\section*{Convexity test for mixtures of hydroxide species: HBO$_2$ and H$_3$BO$_3$ over B$_2$O$_3$}

\subsection*{Statement}

Let a condensed oxide of an element M be in equilibrium with ideal-gas species $i$, each containing $m_i$ atoms of M and $2n_i$ atoms of hydrogen. Boron counts as the metal M here. Let $w$ be the equilibrium partial pressure of steam, $p_i$ the partial pressure of species $i$, and
\begin{equation}
p_{\mathrm M}=\sum_i m_i p_i ,\qquad f_i=\frac{m_i p_i}{p_{\mathrm M}}
\label{eq:def}
\end{equation}
the total metal pressure and the share of the metal carried by species $i$. At fixed temperature $T$, oxygen pressure and oxide activity,
\begin{equation}
s\equiv\frac{d\ln p_{\mathrm M}}{d\ln w}=\sum_i f_i n_i ,\qquad
V\equiv\frac{ds}{d\ln w}=\sum_i f_i\,(n_i-s)^2\ge 0 .
\label{eq:main}
\end{equation}
The log-log slope is the metal-weighted mean of the species orders $n_i$, and its derivative is their metal-weighted variance. The plot is therefore convex. For any ratio $r>1$ this gives a test on three pressures:
\begin{equation}
D\equiv\ln\frac{p_{\mathrm M}(w/r)\,p_{\mathrm M}(wr)}{p_{\mathrm M}(w)^2}\ge 0 .
\label{eq:chord}
\end{equation}
A negative $D$ contradicts at least one of the premises.

For HBO$_2$ and H$_3$BO$_3$ over B$_2$O$_3$ the orders are $1/2$ and $3/2$. With $w^*$ the steam pressure at which the two species have equal pressures, and $x=w/w^*$,
\begin{equation}
s=\frac12+\frac{x}{1+x},\qquad V=\frac{x}{(1+x)^2}\le\frac14 .
\label{eq:two}
\end{equation}

\subsection*{Proof}

Per mole of gas species, with the oxide written as MO$_z$ and the species as M$_{m}$O$_{y}$H$_{2n}$, the reaction is
\begin{equation}
m\,\mathrm{MO}_z+n\,\mathrm{H_2O}+\tfrac12(y-n-mz)\,\mathrm{O_2}
=\mathrm{M}_m\mathrm{O}_y\mathrm{H}_{2n} .
\label{eq:reaction}
\end{equation}
Mass action gives $p_i=c_i w^{n_i}$, where $c_i>0$ is constant under the stated conditions. Differentiating the sum in \eqref{eq:def} with respect to $\ln w$ yields the first part of \eqref{eq:main}. The shares obey
\begin{equation}
\frac{df_i}{d\ln w}=f_i(n_i-s),
\end{equation}
so that $ds/d\ln w=\sum_i f_i n_i(n_i-s)$. Subtracting $s\sum_i f_i(n_i-s)=0$ gives the variance. Convexity places the midpoint of a chord on or above the curve, which is \eqref{eq:chord}.

The variance vanishes when all species present share one order. The trimer (HBO$_2$)$_3$ and H$_3$BO$_3$ both have $n=3/2$, so a mixture of these two gives a straight line. Zero curvature thus does not prove that a single species is present.

\subsection*{Dimensional analysis}

For the two boron species, \eqref{eq:reaction} with $z=3/2$ contains no O$_2$:
\begin{align}
\tfrac12\mathrm{B_2O_3}+\tfrac12\mathrm{H_2O}&=\mathrm{HBO_2}, &
p_1&=p^\circ K_1a^{1/2}(w/p^\circ)^{1/2},\\
\tfrac12\mathrm{B_2O_3}+\tfrac32\mathrm{H_2O}&=\mathrm{H_3BO_3}, &
p_2&=p^\circ K_2a^{1/2}(w/p^\circ)^{3/2}.
\end{align}
Here $p^\circ$ is the standard pressure, $a$ the activity of B$_2$O$_3$, and $K_1$, $K_2$ are dimensionless. Pressure is the one dimension involved, so $p_{\mathrm B}/p^\circ$ depends on $w/p^\circ$, $a$, $K_1$ and $K_2$. Setting $p_1=p_2$ supplies the natural scales
\begin{equation}
w^*=p^\circ\frac{K_1}{K_2},\qquad
p^*=p^\circ a^{1/2}\frac{K_1^{3/2}}{K_2^{1/2}},
\label{eq:scales}
\end{equation}
and the four variables collapse to one:
\begin{equation}
\frac{p_{\mathrm B}}{p^*}=x^{1/2}(1+x).
\label{eq:collapse}
\end{equation}
Since $p_2/p_1=x$, H$_3$BO$_3$ carries the share $x/(1+x)$ of the boron, and \eqref{eq:main} becomes \eqref{eq:two}. The maximum $V=1/4$ lies at $x=1$.

\subsection*{Regimes and crossovers}

\textbf{Steam pressure.} Expanding \eqref{eq:two} gives
\begin{align}
x\ll1:&\quad p_{\mathrm B}=p_1(1+x), & s&=\tfrac12+x-x^2+\dots\\
x\gg1:&\quad p_{\mathrm B}=p_2(1+1/x), & s&=\tfrac32-\frac1x+\frac1{x^2}-\dots
\end{align}
The crossover is at $w=w^*$, where $s=1$. Each species carries at least one tenth of the boron for $1/9\le x\le9$.

\textbf{Equilibrium constants.} Because $x=wK_2/(p^\circ K_1)$, a small $K_1$ or a large $K_2$ leads to the regime $x\gg1$, and the opposite changes lead to $x\ll1$. The crossover is at $K_1/K_2=w/p^\circ$.

\textbf{Activity and oxygen pressure.} At fixed $w$ and $T$, $p_{\mathrm B}\propto a^{1/2}$ for both small and large $a$, without correction terms. Oxygen pressure enters with exponent zero. Neither quantity shifts $w^*$, $s$ or $V$.

\textbf{Temperature.} Take $K_i=\exp(\sigma_i-h_i/k_{\mathrm B}T)$ with constant reaction enthalpies $h_i$ per gas molecule and reaction entropies $\sigma_i$ in units of $k_{\mathrm B}$. Let $\Delta h=h_1-h_2>0$ and $\Delta\sigma=\sigma_1-\sigma_2$. Then
\begin{equation}
x=x_\infty e^{\Delta h/k_{\mathrm B}T},\qquad
x_\infty=\frac{w}{p^\circ}e^{-\Delta\sigma}.
\end{equation}
In the formal limits of this model at fixed $w$,
\begin{align}
T\to0:&\quad s=\frac32-\frac{1}{x_\infty}e^{-\Delta h/k_{\mathrm B}T}+\dots\\
T\to\infty:&\quad s=\frac12+\frac{x_\infty}{1+x_\infty}
+\frac{x_\infty}{(1+x_\infty)^2}\frac{\Delta h}{k_{\mathrm B}T}+\dots
\end{align}
For $x_\infty<1$ the condition $x=1$ fixes the crossover temperature
\begin{equation}
T_\times=\frac{\Delta h}{k_{\mathrm B}\,[\Delta\sigma-\ln(w/p^\circ)]}.
\label{eq:tx}
\end{equation}

\textbf{Step ratio of the test.} Inserting \eqref{eq:collapse} into \eqref{eq:chord} gives
\begin{equation}
D=\ln\!\left[1+V\frac{(r-1)^2}{r}\right].
\label{eq:D}
\end{equation}
With $L=\ln r$, one has $(r-1)^2/r=2(\cosh L-1)$, hence
\begin{align}
L\ll1:&\quad D=VL^2+\tfrac1{12}V(1-6V)L^4+\dots\\
r\to\infty:&\quad D=\ln(rV)+\frac{x+1/x}{r}+\dots
\end{align}
Define the crossover ratio as the zero of the leading large-$r$ form: $r_\times=1/V=(1+x)^2/x$. Its smallest value is 4, at $x=1$.

\subsection*{Numbers for a model B$_2$O$_3$ film}

Take pure B$_2$O$_3$ ($a=1$) at 1100 K with $p^\circ=$ 100000 Pa. The following parameters are assumed: $h_1=$ 1.9 eV, $h_2=$ 0.2 eV, $\sigma_1=$ 12 and $\sigma_2=$ −5. All results below belong to this model.

From \eqref{eq:scales}, $w^*=$ 3.93 × 10⁴ Pa and $p^*=$ 20.1 Pa. The interval in which each species carries at least one tenth of the boron runs from 4370 Pa to 3.54 × 10⁵ Pa of steam.

Steam pressure $w$ is varied in the plot at fixed $T=$ 1100 K and $a=1$, with the total boron pressure $p_{\mathrm B}$ drawn beside its two contributions $p_1$ and $p_2$. The total follows the HBO$_2$ line of slope $1/2$ at low $w$ and bends upward to the H$_3$BO$_3$ line of slope $3/2$ at high $w$. The two lines cross at $w^*$, where the total is twice either contribution.

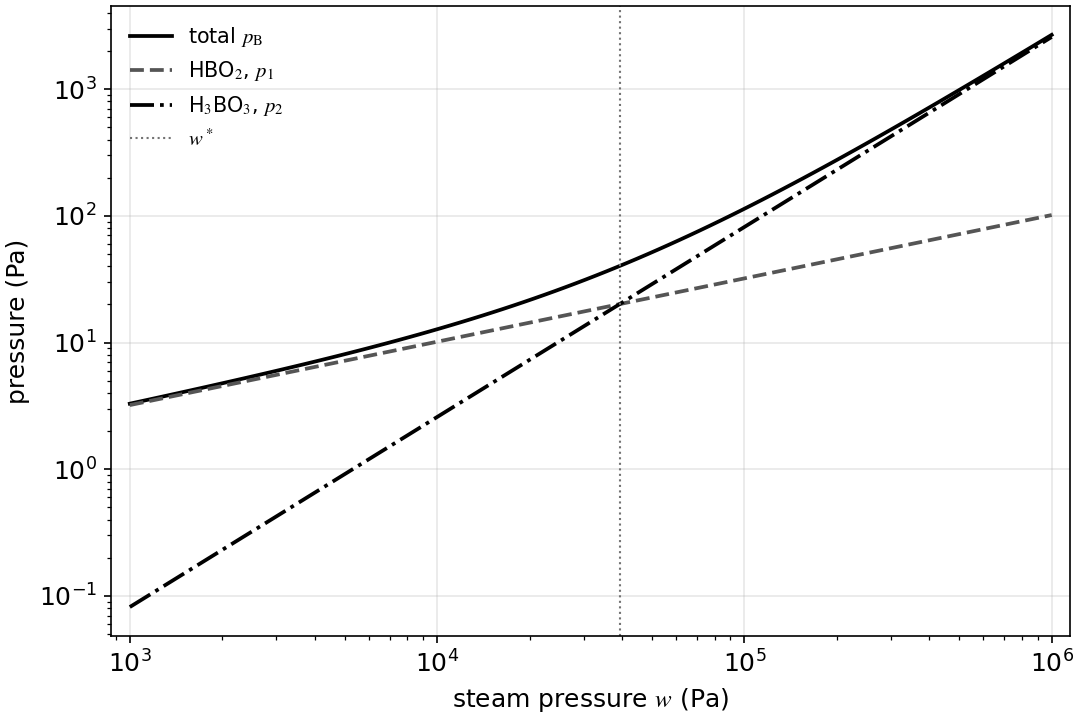

\begin{center}
\begin{tabular}{ccccc}
\hline
$w$ (Pa) & $x$ & $p_{\mathrm B}$ (Pa) & $s$ & $V$\\
\hline
1000 & 0.0255 & 3.29 & 0.525 & 0.0242\\
10000 & 0.255 & 12.7 & 0.703 & 0.162\\
100000 & 2.55 & 114 & 1.22 & 0.203\\
\hline
\end{tabular}
\end{center}

The three rows form a test with $r=10$. They give $D=$ 0.837, positive as required. At the middle row $r_\times=$ 6.18, so this step lies above the crossover ratio. At the steam pressure of the middle row, \eqref{eq:tx} gives $T_\times=$ 1022 K.

\subsection*{Choice of the horizontal axis}

The theorem requires the equilibrium steam pressure $w$. Suppose instead that a constant gas volume at fixed $T$ is charged with steam at pressure $w_0$, and that H$_3$BO$_3$ is the sole boron species. Hydrogen balance gives $w_0=w+\tfrac32p_2$. With $q=p_2/w\propto w^{1/2}$,
\begin{equation}
\frac{d\ln p_2}{d\ln w_0}
=\frac32\,\frac{1+\frac32q}{1+\frac94q}.
\end{equation}
This slope falls from $3/2$ at $q\to0$ to $1$ at $q\to\infty$. A plot against charged steam therefore bends downward even at ideal equilibrium, while the plot against $w$ remains straight with slope $3/2$.